Margin comments on the stretched exponential: moments, rate density and a missing time derivative

The attempt in comment 4 is wrong: it fits an emitted intensity with the form that belongs to the population. Comments 1 to 3 supply its starting point, comments 5 and 6 expose the fault, and the rest mend it and measure the error.

1. Beside “donors among random acceptors”: the premises

A weak, instantaneous pulse at t = 0 excites dye donors and no acceptors. An isolated donor has the lifetime T, and the radiative rate kᵣ is the same for all donors. Point acceptors are fixed at independent, uniformly random positions, with number density c, in an unbounded space of d = 3, 2 or 1 dimensions. An acceptor at distance r takes the excitation at the Förster rate w(r) = (1/T)(R₀/r)⁶, with one radius R₀ for all pairs. There is no back transfer and no transfer between donors.

An excited acceptor emits without delay and with a fixed yield. The detector receives the acceptor band and records its intensity I(t), free of noise, at all t > 0. Dividing out the donor's own decay defines the signal S(t) = I(t) exp(t/T). The results below hold under these premises.

The mean number of acceptors within R₀ of a donor is C = c V R₀^d, where V = 4π/3, π and 2 for d = 3, 2 and 1. All numbers belong to a model with the assumed values T = 4 ns, R₀ = 5 nm and C = 2 in each dimension.

2. Beside “β = d/6”: where the exponent comes from

A given donor has the total transfer rate k = Σ w(rᵢ), summed over its acceptors, and is still excited at time t with probability exp(−t/T) exp(−kt). Write E[…] for the average over acceptor arrangements and put φ(t) = E[exp(−kt)]. The excited population is then N(t) = N(0) exp(−t/T) φ(t).

A small cell of volume dv holds a Poisson number of acceptors with mean c dv, so it contributes the factor exp[−c dv (1 − exp(−wt))] to φ. The cells are independent, and their logarithms add:

ln φ = −c ∫ [1 − exp(−wt)] dv.

Put u = wt and β = d/6. The volume within the distance r is V R₀^d (t/T)^β u^(−β), which gives

ln φ = −C (t/T)^β · β ∫₀^∞ [1 − exp(−u)] u^(−β−1) du.

An integration by parts turns β times the integral into Γ(1 − β), with boundary terms that vanish because 0 < β < 1. Hence

φ(t) = exp[−(t/τ₀)^β],   (1)

τ₀ = T [C Γ(1 − β)]^(−1/β),  or  C = (T/τ₀)^β / Γ(1 − β).   (2)

3. Beside “the mean lifetime”: φ defines two different times

The substitution z = (t/τ₀)^β gives, for s > 0,

∫₀^∞ t^(s−1) φ(t) dt = (τ₀^s/β) Γ(s/β).   (3)

The case s = 1 is the area under φ, and the case s = 2 divided by the area is the centroid of φ:

area = (τ₀/β) Γ(1/β) = τ₀ Γ(1 + 1/β),   (4)

centroid = τ₀ Γ(2/β)/Γ(1/β).   (5)

Both equal τ₀ for β = 1. For β = 1/2 the area is 2τ₀ and the centroid is 6τ₀.

4. Beside “fit the decay”: the wrong attempt

The task is to recover τ₀ and C from the signal, with d known. Define the time moments of the record by ⟨tᵐ⟩ = ∫ tᵐ S dt / ∫ S dt, both integrals running from 0 to ∞. The fit rule is that the curve must have the same area and the same mean time ⟨t⟩ as the record. The subscript a marks the apparent values that result.

The attempt argues that the light comes from the excited donors and therefore follows their population:

S(t) = B exp[−(t/τₐ)^β].   (W1, wrong)

The amplitude B takes care of the area. By (5), the mean time of this curve is

⟨t⟩ = τₐ Γ(2/β)/Γ(1/β).   (W2, wrong)

Solving for τₐ and inserting it in (2) gives

τₐ = ⟨t⟩ Γ(1/β)/Γ(2/β),  Cₐ = (T/τₐ)^β / Γ(1 − β).   (W3, wrong)

For d = 3 the model record, generated from (7) below, has ⟨t⟩ = 0.637 ns. The attempt returns τₐ = ⟨t⟩/6 = 0.106 ns and Cₐ = 3.46, that is, a density of 6.62 × 10¹⁸ acceptors per cm³. This answer is wrong: the model contains 3.82 × 10¹⁸ per cm³.

5. Beside “check the fit”: the symptom

The fitted curve starts from the finite value B, so its slope on a plot of ln S against ln t tends to zero at early times. The record instead rises without bound as t → 0, with a slope that tends to β − 1. No choice of B and τₐ removes this difference. For d = 3 the ratio of record to fit is 3.69 at t = 0.003 ns, 0.699 at 0.3 ns and 3.60 at 10 ns. The record lies above the fit, then below it, then above it again.

The time t runs along the horizontal axis of the log-log plot, which shows the record for d = 3 (τ₀ = 0.318 ns) and the wrong fit (τₐ = 0.106 ns), each divided by their common area A. Towards early times the fit levels off at B/A, while the record approaches a straight line of slope β − 1 = −1/2. Although the two curves have the same area and the same mean time, they cross twice, and the fit falls too fast in the tail.

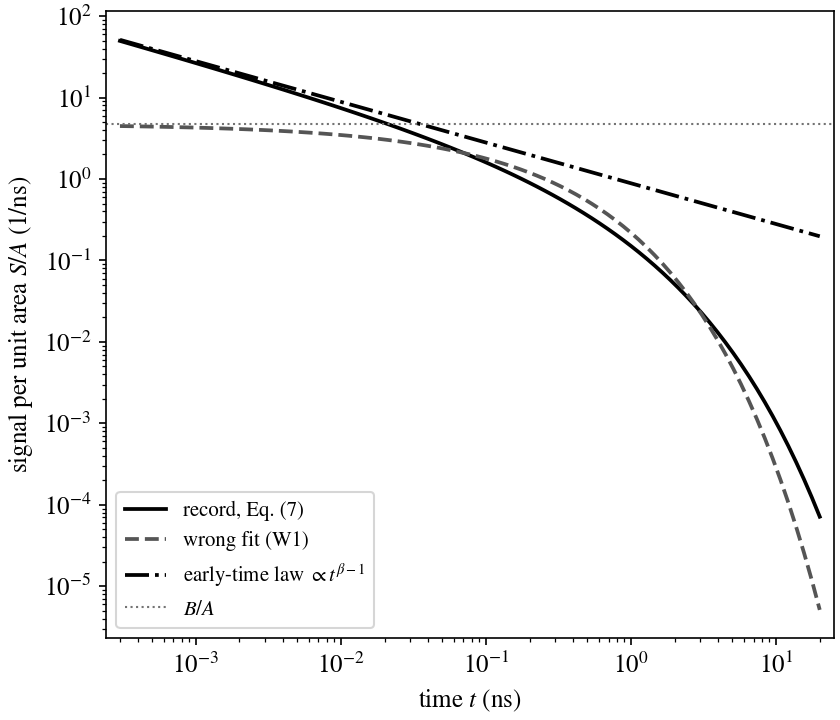

The second moment, which the fit did not use, gives a test that needs neither amplitude nor time scale. By (3), any curve of the form (W1) has

ρₐ = ⟨t²⟩/⟨t⟩² = Γ(3/β) Γ(1/β)/Γ(2/β)².

For d = 3 this is 3.33, whereas the same ratio taken from the record is ρ = 6.

The donor band provides an independent test. Its photon number is ∫ kᵣ N dt, and its ratio to the value kᵣ N(0) T without acceptors is

Q = (1/T) ∫₀^∞ exp(−t/T) φ(t) dt.   (6)

With τₐ in place of τ₀, the attempt predicts Qₐ = 0.0463 for d = 3. The model's donors give Q = 0.114.

6. Beside (W1): the faulty line

Lines (W2) and (W3) follow correctly from (W1), so the fault lies in (W1). An intensity counts events per unit time, and each excited donor contributes to it with the rate of the event that is detected.

In the donor band that rate is kᵣ. It is common to all donors and comes out of the average, so the donor intensity is proportional to N(t) and does have the population form. In the acceptor band the rate is k, which differs from donor to donor and must stay inside the average. The signal is therefore proportional to E[k exp(−kt)] = −dφ/dt. Line (W1) drops the factor k, and with it a time derivative.

7. Beside “differentiate first”: the mended derivation

Differentiating (1) gives, with a constant A,

S(t) = −A dφ/dt = A (β/τ₀) (t/τ₀)^(β−1) exp[−(t/τ₀)^β].   (7)

Its logarithmic slope is β − 1 − β(t/τ₀)^β, which tends to the value β − 1 used in comment 5. Since φ falls from 1 to 0, the area under S is A. The curve that may be fitted with (1) is thus the remaining fraction of that area:

φ(t) = (1/A) ∫ₜ^∞ S(t′) dt′.

For the moments, integrate by parts. The boundary term tᵐ φ vanishes at both ends for m > 0, and (3) gives

⟨tᵐ⟩ = m ∫₀^∞ t^(m−1) φ dt = τ₀^m Γ(1 + m/β).   (8)

The mean time of the signal is therefore the area (4) of φ, whereas (W2) equated it with a centroid. The mended estimate is

τ₀ = ⟨t⟩/Γ(1 + 1/β).   (9)

For d = 3 this gives τ₀ = ⟨t⟩/2 = 0.318 ns, and (2) returns C = 2, the value put into the model. Equation (8) also gives ρ = Γ(1 + 2/β)/Γ(1 + 1/β)², which is 6 for β = 1/2, as found for the record.

8. Beside “a distribution of rates”: why it is a stable law

Let p(k) be the probability density of the total transfer rate. By the definition of φ,

φ(t) = ∫₀^∞ p(k) exp(−kt) dk,  S(t) = A ∫₀^∞ k p(k) exp(−kt) dk.   (10)

Add j independent rates drawn from p. The Laplace transform of the density of their sum is φ(t)^j, which by (1) equals φ(j^(1/β) t). A Laplace transform determines its distribution, so the sum is distributed as j^(1/β) k. A positive variable with this property follows a one-sided Lévy stable law of index β, here with β < 1.

Its mean E[k] is the limit of −dφ/dt as t → 0, which is infinite by (7). The amplitude spectrum k p(k) of the signal therefore cannot be normalised to a probability density.

The inverse moments are finite. Average the identity k^(−s) = [1/Γ(s)] ∫₀^∞ t^(s−1) exp(−kt) dt and use (3):

E[k^(−s)] = τ₀^s Γ(s/β)/[β Γ(s)].   (11)

The area of φ is thus E[1/k], and its centroid is E[1/k²]/E[1/k].

9. Beside “for β = 1/2”: the closed form and its proof

In three dimensions the density is

p(k) = τ₀ (kτ₀)^(−3/2) exp[−1/(4kτ₀)] / (2√π).   (12)

To prove it, insert (12) in the first integral of (10) and put y = 1/[2√(kτ₀)] and b = (1/2)√(t/τ₀). The integral becomes

F(b) = (2/√π) ∫₀^∞ exp(−y² − b²/y²) dy.

The Gaussian integral gives F(0) = 1, so p is normalised. For b > 0, differentiation brings down the factor −2b/y², and the substitution y → b/y then shows that dF/db = −2F. Hence F = exp(−2b) = exp[−√(t/τ₀)], which is (1).

Setting the derivative of ln p to zero puts the peak at k = 1/(6τ₀), or 0.524 ns⁻¹ in the model. The wrong attempt uses τₐ in (12) and moves the peak to 1.57 ns⁻¹.

10. Beside “how far off”: the size of the error

Insert the true mean time (4) in (W3) and compare with (5) and (11):

τₐ/τ₀ = Γ(1 + 1/β) Γ(1/β)/Γ(2/β) = (E[1/k])²/E[1/k²].   (13)

The variance of 1/k is positive whenever the rates are spread, so τₐ < τ₀. For β = 1 the ratio is 1, because a single exponential is proportional to its own derivative.

With n = 1/β = 2, 3 and 6 for d = 3, 2 and 1, equations (13) and (2) become

τ₀/τₐ = (2n)!/[2 (n!)²],  Cₐ/C = (τ₀/τₐ)^(1/n).   (14)

These two factors belong to the fit rule of comment 4 and are independent of T, R₀ and C. The model gives:

Quantity | d = 3 | d = 2 | d = 1
β | 1/2 | 1/3 | 1/6
⟨t⟩ in ns | 0.637 | 1.21 | 21.8
True τ₀ in ns | 0.318 | 0.201 | 0.0302
Wrong τₐ in ns | 0.106 | 0.0201 | 6.54 × 10⁻⁵
τ₀/τₐ | 3 | 10 | 462
Cₐ/C | 1.73 | 2.15 | 2.78
ρ of the record | 6 | 20 | 924
ρₐ of the fit | 3.33 | 5.60 | 26.8
True Q | 0.114 | 0.128 | 0.134
Wrong Qₐ | 0.0463 | 0.0246 | 0.00607

Both factors in (14) grow as the dimension falls. The error in the density is the smaller one, since it is the nth root of the error in the time scale.

11. Beside “let β float”: the dimension comes out wrong

With a free exponent βₐ, the form (W1) can match the second moment as well. The condition is

Γ(3/βₐ) Γ(1/βₐ)/Γ(2/βₐ)² = Γ(1 + 2/β)/Γ(1 + 1/β)².

Solving it numerically gives apparent dimensions 6βₐ = 1.92, 1.10 and 0.470 for d = 3, 2 and 1. Rounded to the nearest integer, the first two assign a plane to acceptors that fill a volume and a line to acceptors that fill a plane. The curve still starts from a finite value, so the early-time symptom remains. Matching the same two moments with (8) returns β = d/6 and the true τ₀.